# Temperature rise of a catalytic bead in ammonia-bearing exhaust

## Problem

The exhaust of a nitride deposition tool is diluted with air. It contains ammonia at a mole fraction of 1 percent and oxygen at 20 percent, at 100 kPa and 300 K. A catalytic bead of radius 0.5 mm, heated at constant electrical power, burns the ammonia at the diffusion limit in still gas.

Find the temperature rise $\Delta T$ that the ammonia adds. Then predict its response, first by reasoning and then by calculation, when one condition is changed and the others are kept:

- **(a)** the bead radius is doubled;
- **(b)** the pressure falls to 80 kPa, (i) at fixed ammonia mole fraction, (ii) at fixed ammonia amount per volume;
- **(c)** the gas conductivity rises by 10 percent at fixed diffusivity;
- **(d)** nitrogen replaces air until the oxygen fraction is 0.5 percent;
- **(e)** another fuel replaces ammonia at the same fraction of its lower flammability limit (LFL).

**Model data.** All of the following are assumed values:

| Quantity | Ammonia model | Fuel B |
|---|---:|---:|
| Heat of combustion $q$, kJ/mol | 320 | 240 |
| Diffusivity $D$ at the initial pressure, cm²/s | 0.2 | 0.8 |
| LFL, mole percent | 15 | 4 |

The assumed gas conductivity is $k$ = 0.026 W/(m K), and the assumed oxygen diffusivity is $D_{\mathrm O}$ = 0.2 cm²/s at the initial pressure. Fuel B consumes half a mole of oxygen per mole, also an assumption.

## The result

**Conventions and premises.** $q$ is positive and counts the heat released per mole of fuel, with water as vapour. The gas is ideal, and the fuel is dilute, so bulk flow caused by the reaction is left out. Combustion takes place on the bead surface, and heat leaves by conduction through the gas alone. With $n$ the total amount of gas per volume, the products $nD$ and the conductivity $k$ are taken as uniform around the bead; $D$ and $n$ are evaluated in the far field.

In steady state the same molar fuel flow $\dot N$ crosses every sphere of radius $r$:

$$\dot N = 4\pi r^2\, nD\,\frac{dx}{dr}.$$

Dividing by $4\pi r^2$ and integrating from the bead radius $a$ to infinity gives

$$\frac{\dot N}{4\pi a} = nD\,(x_\infty - x_a).$$

At the fuel diffusion limit $x_a=0$. With the far-field concentration $c=nx_\infty$,

$$\dot N = 4\pi a D c.$$

Conduction has the same geometry. For heater power $P$, the bead temperatures with fuel, $T_b$, and without fuel, $T_{b0}$, obey

$$P+q\dot N=4\pi a k(T_b-T_\infty),\qquad P=4\pi a k(T_{b0}-T_\infty).$$

Subtraction gives

$$\boxed{\Delta T=T_b-T_{b0}=\frac{qDc}{k}}$$

The initial concentration is $c=x_\infty p/(RT_\infty)$ = 0.401 mol/m³, so $\Delta T$ = 98.7 K.

This use of the fuel limit requires enough oxygen. The reaction

$$4\,\mathrm{NH_3}+3\,\mathrm{O_2}\rightarrow 2\,\mathrm{N_2}+6\,\mathrm{H_2O}$$

needs $3/4$ mole of oxygen per mole of ammonia. The condition is therefore $D_{\mathrm O}x_{\mathrm O}>\tfrac34 Dx_\infty$, which the initial mixture meets.

## (a) Doubled bead radius

**Reasoning.** Fuel supply and heat loss are both proportional to $a$. The bead burns twice as much fuel, but also loses twice as much heat per kelvin. The predicted change in $\Delta T$ is zero.

**Calculation.** The combustion power rises from 16.1 mW to 32.2 mW. The conductance $4\pi ak$ doubles too, and $\Delta T$ remains 98.7 K.

## (b) Lower pressure

**Reasoning.** In the ideal-gas continuum model, $D\propto1/p$ at fixed temperature, while $k$ does not depend on $p$. At fixed mole fraction, $c\propto p$. Faster diffusion then cancels the lower concentration, and the response is zero. At fixed $c$ this cancellation is absent, so $\Delta T$ rises as $1/p$.

**Calculation.**

- (i) At fixed mole fraction, $\Delta T$ = 98.7 K, as before.
- (ii) At fixed $c$, $\Delta T$ = 123 K, a rise of 25 percent. The mole fraction has then risen to 1.25 percent.

The bead signal thus follows the mole fraction when pressure changes at fixed temperature.

## (c) Higher gas conductivity

**Reasoning.** The combustion power stays fixed, while each kelvin of bead heating carries away more heat. The rise must fall. For a relative increase $\varepsilon$ in $k$,

$$\frac{\Delta T'}{\Delta T}=\frac{1}{1+\varepsilon},$$

so the relative fall is $\varepsilon/(1+\varepsilon)$, which is smaller than $\varepsilon$.

**Calculation.** The new rise is 89.7 K, a fall of 9.09 percent.

## (d) Oxygen displaced by nitrogen

**Reasoning.** Let the surface rate be proportional to the product of the two surface mole fractions, with a rate coefficient that tends to infinity. A finite flow then requires that product to vanish, so one reactant is exhausted at the surface. Oxygen supply limits the ammonia flow to $\tfrac43\,4\pi aD_{\mathrm O}c_{\mathrm O}$. The smaller supply sets the rise:

$$\Delta T=\frac{q}{k}\min\!\left(Dc,\ \tfrac43D_{\mathrm O}c_{\mathrm O}\right).$$

Take $k$ and both diffusivities as unchanged by the exchange of oxygen for nitrogen. Removing oxygen has no effect until its fraction reaches

$$x_{\mathrm O}^*=\frac34\frac{D}{D_{\mathrm O}}x_\infty.$$

Below this value the signal falls in proportion to oxygen.

**Calculation.** The threshold is 0.750 percent. The new oxygen fraction lies below it, and $\Delta T$ drops to 65.8 K, a fall of 33.3 percent.

An instrument calibrated in air reads this rise as 0.667 percent ammonia, although 1 percent is present. An interlock set to trip at an indicated 0.8 percent stays silent. More ammonia within the dilute model does not help, because oxygen now sets the heat release.

The temperature rise $\Delta T$ is plotted against the oxygen fraction for ammonia fractions of 1 and 2 percent, at 100 kPa and 300 K, with $k$ and both diffusivities held fixed. Both curves follow the same straight line while oxygen is limiting. The curve for the smaller ammonia fraction levels off at the marked threshold of 0.750 percent oxygen, the other at twice that value.

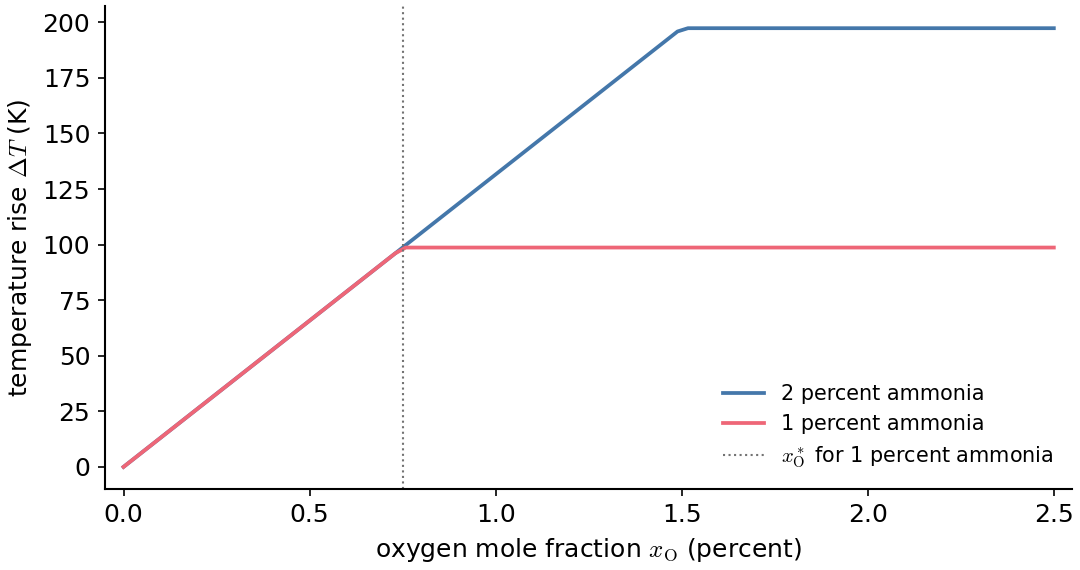

## (e) Another fuel at the same fraction of its LFL

**Reasoning.** Let both mixtures have the same fraction $f$ of their respective LFL concentrations. Then $c=fc_{\mathrm{LFL}}$, and at common $k$

$$\frac{\Delta T_B}{\Delta T_A}=\frac{D_Bq_Bc_{\mathrm{LFL},B}}{D_Aq_Ac_{\mathrm{LFL},A}}.$$

Fuel B diffuses faster, which favours a larger signal. Its smaller heat of combustion and lower LFL act the other way. The three factors are 4, 0.750 and 0.267; their product is below one, so the signal falls.

**Calculation.** The initial ammonia fraction is $f$ = 6.67 percent of the LFL. The same $f$ for fuel B means a mole fraction of 0.267 percent, for which the air supplies enough oxygen. The rise is 78.9 K, or 0.800 times the ammonia value. An instrument calibrated in percent LFL with the ammonia model would show 5.33 percent LFL for fuel B and so understate the hazard.

## Summary of responses

| Change | Sign | New $\Delta T$, K |
|---|:---:|---:|
| (a) Radius doubled | 0 | 98.7 |
| (b-i) Lower pressure, fixed mole fraction | 0 | 98.7 |
| (b-ii) Lower pressure, fixed $c$ | + | 123 |
| (c) Higher conductivity | − | 89.7 |
| (d) Oxygen below threshold | − | 65.8 |
| (e) Fuel B at equal fraction of LFL | − | 78.9 |